\section*{Symbol error rate of equally spaced multilevel cells}

\subsection*{Statement}

A memory cell stores one of $L\ge 2$ equiprobable symbols as a conductance. The mean conductances are $G_k=G_0+k\Delta$, with $k=0,\dots,L-1$ and $\Delta=W/(L-1)$, so the window $W$ is the distance between the outermost means. A read returns $G_k$ plus a Gaussian deviation of zero mean and standard deviation $s$, the spread, which is the same for all levels. The reading is compared with $L-1$ noiseless references, and the interval in which it falls decides the symbol. With each reference midway between two neighbouring means, the probability of reading a wrong symbol is
\begin{equation}\label{eq:ser}
P=2\left(1-\frac1L\right)Q(z),\qquad z=\frac{W}{2(L-1)s},
\end{equation}
where
\begin{equation}\label{eq:tail}
Q(x)=\int_x^\infty\varphi(t)\,dt,\qquad \varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}}.
\end{equation}
Call the distance from a reference to an adjacent mean, in units of the spread, a margin. There are $2(L-1)$ margins, and in \eqref{eq:ser} all equal $z$. Three rules describe the response to a change.

\textbf{Rule 1.} At fixed $L$, with the references kept at the midpoints, the logarithmic sensitivity is
\begin{equation}\label{eq:sens}
S=\frac{\partial\ln P}{\partial\ln s}=-\frac{\partial\ln P}{\partial\ln W}=\frac{z\varphi(z)}{Q(z)},\qquad z^2<S<z^2e^{1/z^2}.
\end{equation}

\textbf{Rule 2.} Moving a reference from its midpoint towards either adjacent mean raises the error probability.

\textbf{Rule 3.} Let a changed cell have $L'$ equiprobable levels with a common Gaussian spread, and let each reference lie between its two means, with margins $x_j>0$. Its error probability is
\begin{equation}\label{eq:sum}
P'=\frac{1}{L'}\sum_{j=1}^{2(L'-1)}Q(x_j).
\end{equation}
The response factor $R=P'/P$ has the elementary estimate
\begin{equation}\label{eq:est}
\hat R=\frac{1}{2L'(1-1/L)}\sum_{j=1}^{2(L'-1)}\frac{z}{x_j}\,e^{(z^2-x_j^2)/2},
\end{equation}
and, with $x_{\min}$ the smallest margin,
\begin{equation}\label{eq:bracket}
\hat R\,e^{-1/x_{\min}^2}<R<\hat R\,e^{1/z^2}.
\end{equation}

\subsection*{Proof}

A level is misread when the reading passes the reference above it or the reference below it. These events are mutually exclusive, and by the symmetry of the Gaussian each has probability $Q(x_j)$, with $x_j$ the margin on that side. Each margin belongs to one level, and each level has weight $1/L'$, which gives \eqref{eq:sum}. In the unchanged cell the $L-2$ inner levels have two margins each and the two outer levels one each, all equal to $\Delta/(2s)=z$. The sum is then $2(L-1)Q(z)/L$, which is \eqref{eq:ser}.

For $x>0$ the substitution $t=x+v/x$ in \eqref{eq:tail} gives
\begin{equation}\label{eq:mills}
Q(x)=\frac{\varphi(x)}{x}\,m(x),\qquad m(x)=\int_0^\infty e^{-v}\,e^{-v^2/(2x^2)}\,dv .
\end{equation}
Thus $m(x)$ is the mean of $e^{-v^2/(2x^2)}$ under the probability density $e^{-v}$. The averaged function is below 1 for $v>0$, and the mean of $v^2/2$ is 1. Jensen's inequality for the convex exponential function therefore yields
\begin{equation}\label{eq:mbound}
e^{-1/x^2}<m(x)<1 .
\end{equation}

Differentiating \eqref{eq:ser} with $dQ/dz=-\varphi(z)$ and $z\propto W/s$ gives $S=z\varphi(z)/Q(z)=z^2/m(z)$, and \eqref{eq:mbound} completes Rule 1.

A reference displaced by $u$ spreads from the middle of a gap of half-width $a$ spreads contributes $[Q(a-u)+Q(a+u)]/L'$ to \eqref{eq:sum}. The derivative
\begin{equation}\label{eq:shift}
\frac{d}{du}\bigl[Q(a-u)+Q(a+u)\bigr]=2\varphi(a)\,e^{-u^2/2}\sinh(au)
\end{equation}
has the sign of $u$, which proves Rule 2.

Inserting \eqref{eq:mills} into $P'/P$ reproduces \eqref{eq:est} with each term multiplied by $m(x_j)/m(z)$. By \eqref{eq:mbound} every such factor lies between $e^{-1/x_{\min}^2}$ and $e^{1/z^2}$. This proves \eqref{eq:bracket} and completes Rule 3.

\subsection*{Question}

A model HfO$_2$ cell is taken to obey the premises of \eqref{eq:ser}, with $L=4$, $W=90\,\mu\mathrm{S}$ and $s=5\,\mu\mathrm{S}$. It has $\Delta=30\,\mu\mathrm{S}$, $z=3$ and $P=0.202\,\%$. Each of the following changes is made separately, starting from this cell. Does the error probability rise or fall, and by what factor?

\begin{enumerate}
\item[(a)] The spread grows by the fraction $f=10\,\%$.
\item[(b)] The window grows by the same fraction $f$, and the references move to the new midpoints.
\item[(c)] The same window holds $L'=8$ equally spaced levels with midpoint references.
\item[(d)] All references shift by $\delta=2.5\,\mu\mathrm{S}$ in the same direction.
\item[(e)] The means contract towards the centre of the window by the fraction $f$, while the references stay in place.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{(a) Larger spread.} By Rule 1 the error probability rises, and a small relative change of $s$ is amplified by a factor between $9$ and $10.1$. For the finite step all six margins become $x=z/(1+f)=2.73$, and \eqref{eq:est} reduces to
\begin{equation}\label{eq:equal}
\hat R=\frac{z}{x}\,e^{(z^2-x^2)/2}.
\end{equation}
The predicted factor is $2.40$.

\textbf{(b) Wider window.} The margins grow to $x=(1+f)z=3.30$, so the error probability falls, and \eqref{eq:equal} gives $\hat R=0.353$. The prefactors $z/x$ of (a) and (b) are reciprocal, but $x^2$ moves further here, because $(1+f)^2-1>1-(1+f)^{-2}$. The predicted improvement is therefore by a larger factor than the deterioration in (a).

\textbf{(c) More levels.} Seven gaps share the window in place of three, so the margins shrink to $x=3z/7=1.29$. The prefactor in \eqref{eq:ser} also grows, from $3/2$ to $7/4$, because a larger share of the levels has two neighbours. Both effects raise the error probability. The estimate is $7/6$ times \eqref{eq:equal}, or $\hat R=107$.

\textbf{(d) Shifted references.} By Rule 2 the error probability rises for either direction of the shift. With $u=\delta/s=0.50$, three margins become $z-u$ and three become $z+u$. The response is even in $\delta$ and has no linear term. Equation \eqref{eq:est} gives
\begin{equation}\label{eq:offset}
\hat R=\frac{z}{2}\,e^{-u^2/2}\left(\frac{e^{zu}}{z-u}+\frac{e^{-zu}}{z+u}\right)=2.46.
\end{equation}

\textbf{(e) Contraction under fixed references.} Every gap narrows, which raises the error probability by Rule 1. The two outer references also cease to be midpoints, which raises it further by Rule 2. Measured from the centre of the window, the means lie at $\pm(1-f)\Delta/2$ and $\pm3(1-f)\Delta/2$, and the references at $0$ and $\pm\Delta$. The margins, each occurring twice, are
\begin{equation}\label{eq:contract}
(1-3f)z=2.10,\qquad (1-f)z=2.70,\qquad (1+f)z=3.30.
\end{equation}
The first belongs to the outer levels, which move three times as far as the inner ones and should supply the largest share of the errors. Equation \eqref{eq:est} gives $\hat R=5.71$.

\subsection*{Calculation}

Evaluating \eqref{eq:sum} with $Q(x)=\tfrac12\operatorname{erfc}(x/\sqrt2)$ gives the last two columns of the table. The interval is that of \eqref{eq:bracket}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $x_{\min}$ & $\hat R$ & Interval for $R$ & $R$ & $P'$ (\%)\\
\hline
(a) spread & $2.73$ & $2.40$ & $2.10$ to $2.68$ & $2.37$ & $0.479$\\
(b) window & $3.30$ & $0.353$ & $0.322$ to $0.395$ & $0.358$ & $0.0725$\\
(c) levels & $1.29$ & $107$ & $58.6$ to $120$ & $85.8$ & $17.4$\\
(d) references & $2.50$ & $2.46$ & $2.09$ to $2.75$ & $2.39$ & $0.483$\\
(e) contraction & $2.10$ & $5.71$ & $4.56$ to $6.39$ & $5.39$ & $1.09$\\
\hline
\end{tabular}
\end{center}

Each change has the predicted sign, and each factor lies inside its interval. The sensitivity of the original cell is $S=9.85$.

The wider window divides the error probability by $2.79$, more than the factor $2.37$ by which the larger spread multiplies it. Made together, changes (a) and (b) leave $W/s$, and hence $P$, unchanged.

The comparison of the estimate \eqref{eq:est} with the exact sum \eqref{eq:sum} extends to other fractions $f$, and the figure shows $\hat R$ and $R$ for changes (a), (b) and (e), each starting from the cell with $L=4$ and $z=3$. The estimate stays close to the exact factor for the larger spread and the wider window. The contraction has the strongest effect, and there the estimate increasingly exceeds $R$ as the smallest margin $(1-3f)z$ shrinks.

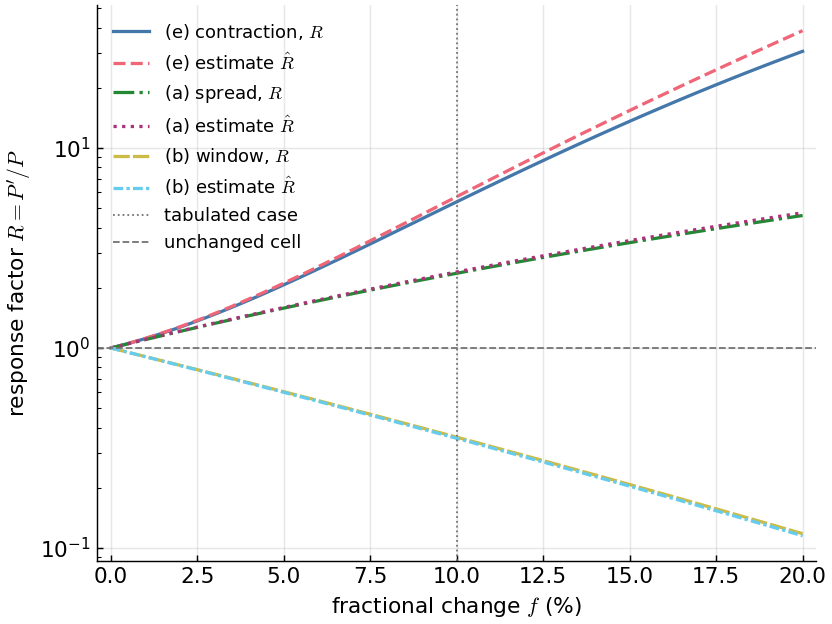

In (c) the tail probability grows by a factor of $73.5$, against $7/6$ for the prefactor. Restoring the margin $z$ would take a window of $7W/3=210\,\mu\mathrm{S}$. Restoring $P$ itself requires $\tfrac74Q(x)=P$, whose root $x=3.05$ corresponds to a window of $14sx=213\,\mu\mathrm{S}$.

In (d) the three narrowed margins carry $96.4\,\%$ of the errors. In (e) the two outer levels carry $81.9\,\%$. Moving the references to the midpoints of the contracted levels makes all margins $(1-f)z$ and lowers the response factor from $5.39$ to $2.57$.